# Ripple amplitude and barrier height of an interpoly oxide from tunnel currents

## Problem

A model deposited interpoly oxide lies between a rippled lower polysilicon emitter, $z=a\cos kx$, and a flat upper electrode at $z=d$. The mean thickness is $d$ = 12 nm and the ripple period is $2\pi/k$ = 40 nm. A reference capacitor has the same oxide and thickness but a flat emitter. The currents below were made up for this exercise and rounded to three figures.

| Voltage across oxide (V) | Flat emitter (A/cm²) | Rippled emitter (A/cm²) |
|---|---|---|
| $V_1$ = 9.6 | $J_1$ = 1.56 × 10⁻⁶ | $T_1$ = 3.79 × 10⁻⁶ |
| $V_2$ = 12 | $J_2$ = 1.29 × 10⁻³ | $T_2$ = 2.47 × 10⁻³ |

Each current has an independent relative standard error $r$ = 3 %, rounding included. The tunnel mass is assumed to be $m$ = 0.5 $m_e$.

1. Derive the ratio of rippled to flat current.
2. Find the barrier height $\Phi$ from $J_1$ and $J_2$.
3. Find the ripple amplitude $a$ from $T_1/J_1$.
4. Carry the reading errors through to $\Phi$ and $a$.
5. Test the result on $T_2$, which parts 2 and 3 leave unused.

**Conventions.** The elementary charge $q$ is positive, $F=V/d$ is the magnitude of the mean field, and $\Phi$ is measured from the emitter Fermi level. Currents are magnitudes per projected area.

**Premises.** Electrons leave at the Fermi level without transverse momentum. The oxide holds no charge, and image-force lowering is left out of the model. The flat emitter follows

$$J=A F^2 e^{-B/F},$$

with $A$ and $B$ independent of $F$. The ripple is treated to first order in $a$ in the exponent, and its effect on the prefactor is dropped. With $\varepsilon=ka\coth kd$, this requires $\varepsilon\ll1$ and $(B/F)\varepsilon^2\ll1$.

## Solution

### 1. Gain of the rippled emitter

**Potential.** Let the electrostatic potential be zero on the emitter and $V=Fd$ on the upper electrode. The function

$$\varphi=Fz-Fa\cos kx\,\frac{\sinh k(d-z)}{\sinh kd}$$

satisfies Laplace's equation and equals $Fd$ at $z=d$. At $z=a\cos kx$ its first-order terms cancel, so it meets the emitter condition to first order in $a$.

Let $s=z-a\cos kx$ be the height above the local surface. To first order,

$$\varphi=Fs+Fa\cos kx\;h(s),\qquad h(s)=1-\cosh ks+\coth kd\,\sinh ks .$$

The slope at $s=0$ gives the surface field $F(1+\varepsilon\cos kx)$. The crests, which point towards the flat electrode, therefore have the larger field.

**Flat exponent.** The electron leaves the barrier at $s_t=\Phi/(qF)$, provided that $s_t<d$. With $\kappa=\sqrt{2m\Phi}/\hbar$, the exponent is

$$2\kappa\int_0^{s_t}\sqrt{1-s/s_t}\,ds=\frac43\kappa s_t=\frac BF,
\qquad B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar q}.$$

**Change due to the ripple.** The barrier energy changes by $-qFa\cos kx\,h(s)$. The lateral gradient of the exponent is itself of first order in $a$ and enters the Hamilton–Jacobi equation squared. The first-order change therefore follows from integration along $s$ at fixed $x$. The shift of the exit point adds nothing at this order, because the integrand vanishes there. Expanding the square root gives

$$\delta\!\left(\frac BF\right)=-\frac{\kappa a\cos kx}{s_t}\int_0^{s_t}\frac{h(s)\,ds}{\sqrt{1-s/s_t}} .$$

Put $s=s_t(1-v^2)$ and $p=ks_t$. Then $\delta(B/F)=-X\cos kx$, where

$$X=\kappa a\,Y(p),$$

$$Y(p)=2\int_0^1\left[1-\cosh p(1-v^2)+\coth kd\,\sinh p(1-v^2)\right]dv .$$

**Average.** The local current is the flat current times $e^{X\cos kx}$. Its mean over one period gives

$$\boxed{\;G=\frac{T}{J}=\frac1\pi\int_0^\pi e^{X\cos\theta}\,d\theta=I_0\big(\kappa a\,Y(p)\big)\;}$$

**Short tunnel distance.** At fixed $kd$, expansion in $p$ gives

$$Y=\frac43\,p\coth kd-\frac8{15}\,p^2+\dots$$

For $p\to0$ the first term remains. Since $\frac43\kappa s_t=B/F$, the gain becomes

$$G\to I_0\!\left(\frac BF\,ka\coth kd\right).$$

This limit uses the surface field along the whole tunnel path. The negative second term expresses the decay of the ripple field away from the emitter.

### 2. Barrier height

The fields are $F_1$ = 0.800 V/nm and $F_2$ = 1 V/nm. Taking the ratio of the two flat currents removes $A$:

$$B=\frac{\ln(J_2/J_1)-2\ln(F_2/F_1)}{D},\qquad D=\frac1{F_1}-\frac1{F_2}.$$

The data give $B$ = 25.1 V/nm. Inverting the expression for $B$ yields

$$\Phi=\left(\frac{3\hbar qB}{4\sqrt{2m}}\right)^{2/3},$$

so $\Phi$ = 3.00 eV. This value belongs to the model with the assumed mass.

At $V_1$ the tunnel distance is $s_t$ = 3.75 nm, which is less than $d$. The same holds at $V_2$, where $s_t$ = 3.00 nm.

### 3. Ripple amplitude

At $V_1$ the quantities needed are:

| Quantity | Value |
|---|---|
| $\kappa$ | 6.27 nm⁻¹ |
| $p=ks_t$ | 0.589 |
| $\coth kd$ | 1.05 |
| $Y(p)$ | 0.666 |
| $G_1=T_1/J_1$ | 2.43 |

Because $I_0$ increases strictly for positive argument, $I_0(X_1)=G_1$ has one positive root, $X_1$ = 2.09. Hence

$$a=\frac{X_1}{\kappa Y(p)},$$

which gives **$a$ = 0.500 nm**.

The surface-field limit would instead return $a=X_1F_1/(Bk\coth kd)$ = 0.405 nm. The difference exceeds three of the standard errors found in part 4, so the decay of the ripple field must be kept in this inversion.

Ripple amplitude $a$ is varied in the figure, which shows the gain $G$ from the full $Y(p)$ and from the surface-field limit, with $V_1$ = 9.6 V, $d$ = 12 nm, a period of 40 nm, $m$ = 0.5 $m_e$ and $\Phi$ = 3.00 eV held fixed. The surface-field curve rises faster, so it reaches the measured gain at 0.405 nm, while the full curve reaches it only at 0.500 nm.

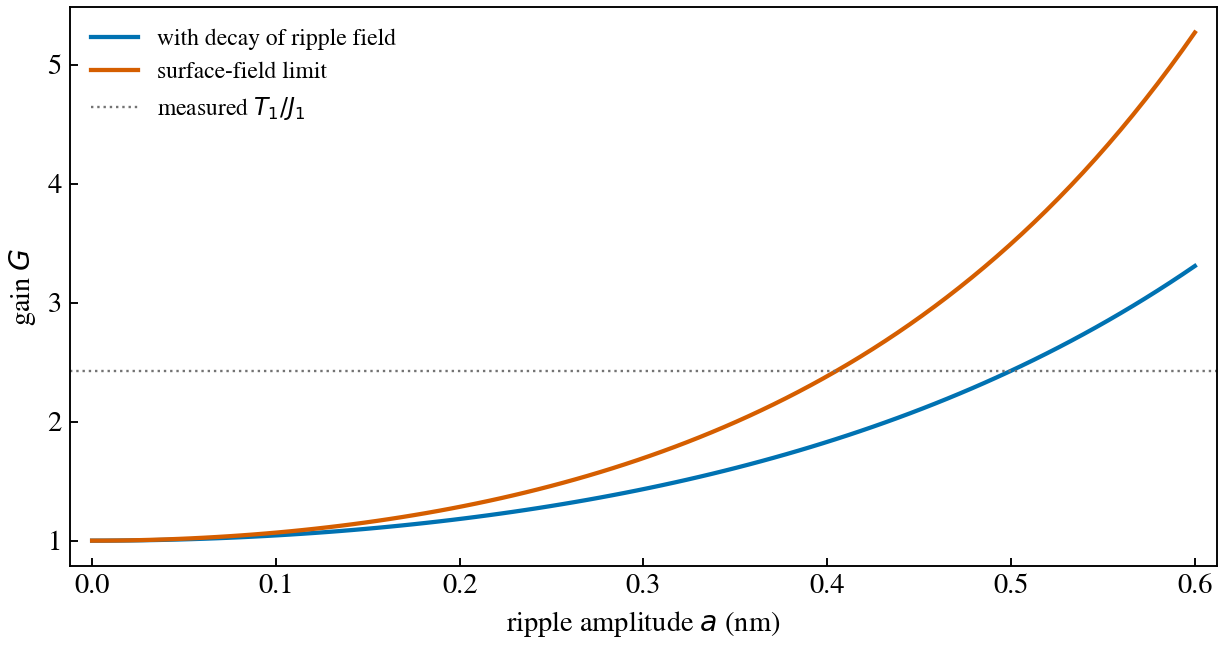

The expansion parameters at $V_1$ are $\varepsilon$ = 0.0823 and $(B/F_1)\varepsilon^2$ = 0.212. Both are below one quarter. The inferred $a$ is the amplitude in the first-order model.

### 4. Errors carried through

Let $\delta_1,\delta_2,\delta_T$ be the small relative errors of $J_1,J_2,T_1$. Voltages, thickness, period and mass are held fixed.

**Barrier.** Differentiation of the formula for $B$ gives

$$\delta B=\frac{\delta_2-\delta_1}{D},\qquad
\frac{\delta\Phi}{\Phi}=\frac23\frac{\delta B}{B}=\frac{2(\delta_2-\delta_1)}{3BD}.$$

The two errors are independent, so

$$\sigma_B=\frac{\sqrt2\,r}{D},\qquad
\frac{\sigma_\Phi}{\Phi}=\frac{2\sqrt2\,r}{3BD}.$$

Thus $\sigma_B$ = 0.17 V/nm and $\sigma_\Phi$ = 0.014 eV.

**Amplitude.** Since $I_0'=I_1$, the gain equation gives

$$\frac{\delta X_1}{X_1}=P(\delta_T-\delta_1),\qquad P=\frac{I_0(X_1)}{X_1I_1(X_1)} .$$

The denominator $\kappa Y$ also depends on $\Phi$. At fixed field $\kappa\propto\Phi^{1/2}$ and $p\propto\Phi$, so its logarithmic derivative is

$$\frac{d\ln(\kappa Y)}{d\ln\Phi}=\frac12+N,\qquad N=\frac{pY'(p)}{Y(p)},$$

$$Y'(p)=2\int_0^1(1-v^2)\left[\coth kd\,\cosh p(1-v^2)-\sinh p(1-v^2)\right]dv .$$

Combining the two contributions,

$$\frac{\delta a}{a}=P\,\delta_T+(Q-P)\,\delta_1-Q\,\delta_2,\qquad
Q=\frac{2\left(\frac12+N\right)}{3BD}.$$

The reading $J_1$ enters both the gain and the barrier. Its two contributions must be added before squaring:

$$\boxed{\;\frac{\sigma_a}{a}=r\sqrt{P^2+(P-Q)^2+Q^2}\;}$$

| Reading | Coefficient in $\delta a/a$ |
|---|---|
| $T_1$ | 0.672 |
| $J_1$ | −0.533 |
| $J_2$ | −0.139 |

The result is $\sigma_a$ = 0.013 nm. The rippled-emitter reading $T_1$ has the largest coefficient and so contributes most to this error.

**Correlation.** Multiplying the error expressions for $a$ and $\Phi$ and averaging gives the correlation coefficient

$$\rho=\frac{P-2Q}{\sqrt2\,\sqrt{P^2+(P-Q)^2+Q^2}},$$

equal to 0.32. The errors of $a$ and $\Phi$ are positively correlated.

**Assumed mass.** The flat data fix $B$, so a change of $m$ requires $\Phi\propto m^{-1/3}$. Then $\kappa\propto m^{1/3}$ and $p\propto m^{-1/3}$, which gives

$$\frac{d\ln a}{d\ln m}=-\frac{1-N}{3}.$$

Its value is −0.0652. The corresponding derivative for $\Phi$ is $-1/3$, so the amplitude depends less strongly on the assumed mass than the barrier height does.

### 5. Test on the unused reading

At $V_2$ the tunnel distance is shorter, and $p$ = 0.471. With $\Phi$ and $a$ unchanged, $X_2=\kappa aY(p)$ = 1.74. The predicted gain is $I_0(X_2)$ = 1.91.

The data give $T_2/J_2$ = 1.91. The relative difference is smaller than $\sqrt2\,r$, the standard error of this measured ratio alone. The unused reading is therefore consistent with the inferred parameters.

**Answer:** $\Phi$ = 3.00 ± 0.014 eV and $a$ = 0.500 ± 0.013 nm, for the assumed mass. The stated uncertainties contain the current-reading errors and exclude the terms dropped from the model.